**Lecturer:** Take a model of hydrogen release from amorphous silicon at 550 K. Each hydrogen site releases its atom independently, without recapture, at the rate $r(E)=\nu e^{-\beta E}$, where $\beta=1/k_BT$. The barriers $E$ follow a Gaussian of mean $E_0$ and standard deviation $s$. I assume $\nu=$ 10¹³ s$^{-1}$, $E_0=$ 1.9 eV and $s=$ 0.1 eV, all independent of temperature. How do the initial release rate and its apparent activation energy respond if we change the spread, the temperature, the mean barrier or the attempt frequency $\nu$, one at a time?

**Student:** The spread should do nothing. A Gaussian is symmetric, so the low barriers cancel the high ones.

**Lecturer:** They cancel in the mean barrier. Test the mean rate with two sites at $E_0-\delta$ and $E_0+\delta$. Their average rate is

$$\frac{\nu}{2}\left[e^{-\beta(E_0-\delta)}+e^{-\beta(E_0+\delta)}\right]=\nu e^{-\beta E_0}\cosh(\beta\delta).$$

This exceeds $\nu e^{-\beta E_0}$ for any $\delta>0$ and grows with $\delta$. The low barrier gains more than the high one loses.

**Student:** Fine, the rate goes up. By how much for the whole Gaussian?

**Lecturer:** The fraction still bound at time $t$ is the average of $e^{-r(E)t}$ over the barriers. Minus its time derivative at $t=0$ is the average of $r(E)$, so that is the initial rate. In the average, complete the square in the exponent:

$$-\frac{(E-E_0)^2}{2s^2}-\beta E=-\frac{(E-E_0+\beta s^2)^2}{2s^2}-\beta E_0+\frac{\beta^2s^2}{2}.$$

The first term on the right is a Gaussian of the same width, centred at $E_0-\beta s^2$. Integrated over all energies with the prefactor $1/(s\sqrt{2\pi})$, it gives 1. Hence

$$\langle r\rangle=\nu\exp\left[-\frac{E_0}{k_BT}+\frac{s^2}{2k_B^2T^2}\right].$$

**Student:** You integrated over negative barriers. Those don't exist in your model.

**Lecturer:** Then we need their share of the rate average. It is the part of the shifted Gaussian below zero,

$$P=\frac12\,\mathrm{erfc}\left(\frac{E_0-\beta s^2}{s\sqrt2}\right).$$

Here $P=$ 2.7 × 10⁻⁶⁴, and the largest value among the changes we'll make is 1.1 × 10⁻⁴⁰. Cutting the Gaussian at zero also changes its normalisation, but by a smaller share, because the original Gaussian is centred higher than the shifted one. We can drop both corrections. The initial rate is 3.60 × 10⁻⁴ s$^{-1}$, which is 9.26 times the rate of a site at the mean barrier.

**Student:** Now I can read off the activation energy. Write your result as $\nu e^{-\beta E_{\rm eq}}$, and $E_{\rm eq}=E_0-s^2/(2k_BT)$.

**Lecturer:** That is the single barrier that would give the same rate at this one temperature. The apparent activation energy is defined by the slope of an Arrhenius plot:

$$E_a=-\frac{d\ln\langle r\rangle}{d\beta}=E_0-\beta s^2=E_0-\frac{s^2}{k_BT}.$$

Your $E_{\rm eq}$ itself depends on temperature, and its derivative supplies the missing half.

**Student:** So two energies describe one rate. That looks inconsistent.

**Lecturer:** They go with different prefactors. Yours goes with $\nu$. The tangent to the Arrhenius plot has the prefactor

$$A=\langle r\rangle e^{\beta E_a}=\nu\exp\left[-\frac{s^2}{2k_B^2T^2}\right],$$

which is smaller than $\nu$. In our model $E_{\rm eq}=$ 1.79 eV, $E_a=$ 1.69 eV and $A=$ 1.08 × 10¹² s$^{-1}$. Also, $E_a$ is the centre of the shifted Gaussian, so it is the mean barrier weighted by each site's rate.

### Change 1: a wider spread

**Lecturer:** Raise $s$ to an assumed 0.12 eV and keep the rest. Predict first.

**Student:** Every pair $E_0\pm\delta$ moves further apart, so the rate rises. The low-barrier site of each pair then carries more of the pair's rate, so $E_a$ should fall.

**Lecturer:** Both signs are right. For the size, the mean barrier drops out of the ratio:

$$\frac{\langle r\rangle_2}{\langle r\rangle_1}=\exp\left[\frac{s_2^2-s_1^2}{2k_B^2T^2}\right].$$

The rate is multiplied by 2.66, and $E_a$ falls by 0.0928 eV to 1.60 eV.

### Change 2: a lower temperature

**Lecturer:** Return to the first spread and cool from 550 K to 400 K.

**Student:** Every positive barrier becomes harder to cross, so the rate falls. But $E_a$ should stay put. You said that the barriers don't depend on temperature.

**Lecturer:** The barriers stay, but their weights change. Cooling increases $\beta$, which favours the low barriers more strongly. The weighted mean therefore moves down, from 1.69 eV to 1.61 eV.

This change of weights on cooling is plotted as the normalised distribution of barriers, first counting all sites equally and then weighting each by its rate at 550 K and at 400 K, with $E_0=$ 1.9 eV and $s=$ 0.1 eV held fixed. The weighting moves the Gaussian to lower barriers without changing its width, and it moves it further at the lower temperature. The centre of each weighted curve is $E_a$ at that temperature.

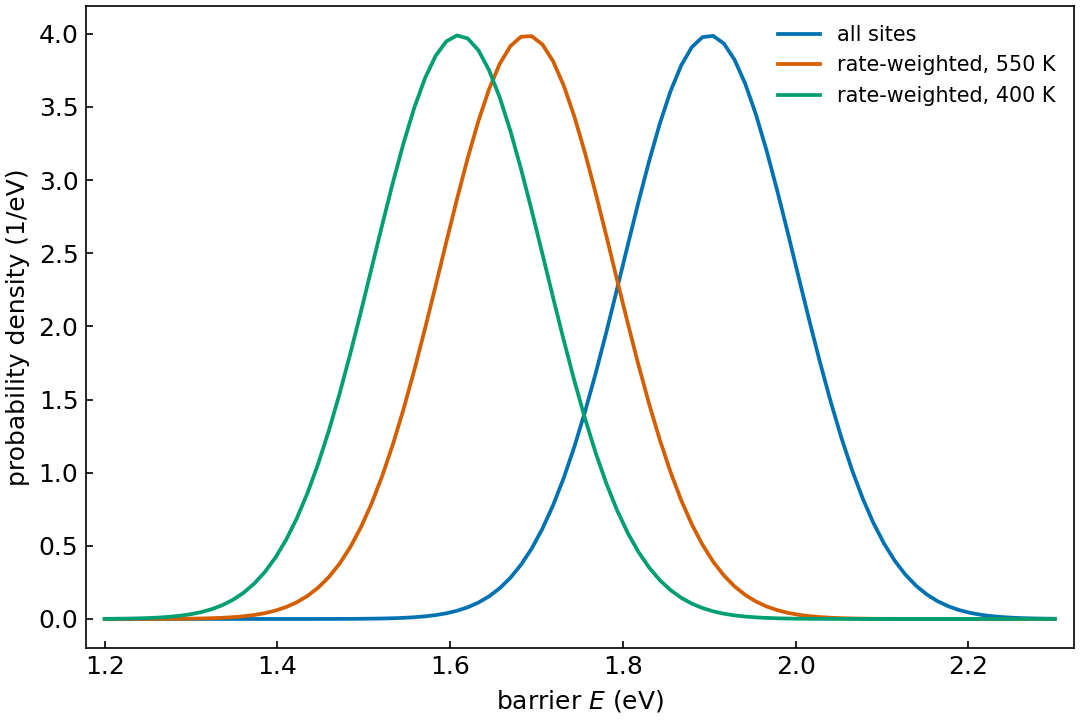

**Student:** Then which of the two values do I use to project the rate?

**Lecturer:** Their arithmetic mean. Subtracting the logarithms of the two rates gives

$$\ln\frac{\langle r\rangle_2}{\langle r\rangle_1}=-(\beta_2-\beta_1)\left[E_0-\frac{s^2(\beta_1+\beta_2)}{2}\right],$$

and the bracket is the mean of the two apparent energies. The rate is multiplied by 2.15 × 10⁻⁶.

**Student:** Suppose I had measured the slope at 550 K and simply extended the line?

**Lecturer:** You would use $E_a(T_1)$ throughout, which is too high for the colder range. The ratio of the model's rate to your projected rate is

$$\exp\left[\frac{s^2(\beta_2-\beta_1)^2}{2}\right]=\text{1.37}.$$

**Student:** And if I project upwards in temperature, the error reverses?

**Lecturer:** No. The difference $\beta_2-\beta_1$ enters squared, so the straight line gives too low a rate in both directions. On heating, the true slope becomes steeper than the one you extended, and the rate again rises above your line.

### Change 3: a higher mean barrier

**Lecturer:** Back at 550 K, shift the whole distribution up by an assumed 0.05 eV.

**Student:** All sites slow down by the same factor, so their relative weights stay the same. The rate falls, and $E_a$ rises by the full shift.

**Lecturer:** Yes. The factor is $e^{-\Delta E_0/k_BT}=$ 0.348, and $E_a$ becomes 1.74 eV. The spread doesn't enter the factor.

### Change 4: a higher attempt frequency

**Student:** Doubling $\nu$ doubles the rate. Surely faster attempts also make the barrier look lower?

**Lecturer:** They lower it if you infer a barrier from one rate while keeping the old $\nu$. The slope is different: $\ln\nu$ is a constant added to $\ln\langle r\rangle$, and its derivative with respect to $\beta$ is zero. The rate doubles to 7.20 × 10⁻⁴ s$^{-1}$, and $E_a$ stays at 1.69 eV.

**Student:** So a change in rate alone can't tell me which parameter moved.

**Lecturer:** Right, but the slope adds information. For a faster release at fixed temperature, a larger $\nu$ leaves $E_a$ unchanged. A lower $E_0$ reduces $E_a$ by $k_BT\ln f$, where $f$ is the factor gained in rate. A wider spread reduces it by $2k_BT\ln f$, because $\ln f=\Delta(s^2)/(2k_B^2T^2)$ while $E_a$ falls by $\Delta(s^2)/(k_BT)$.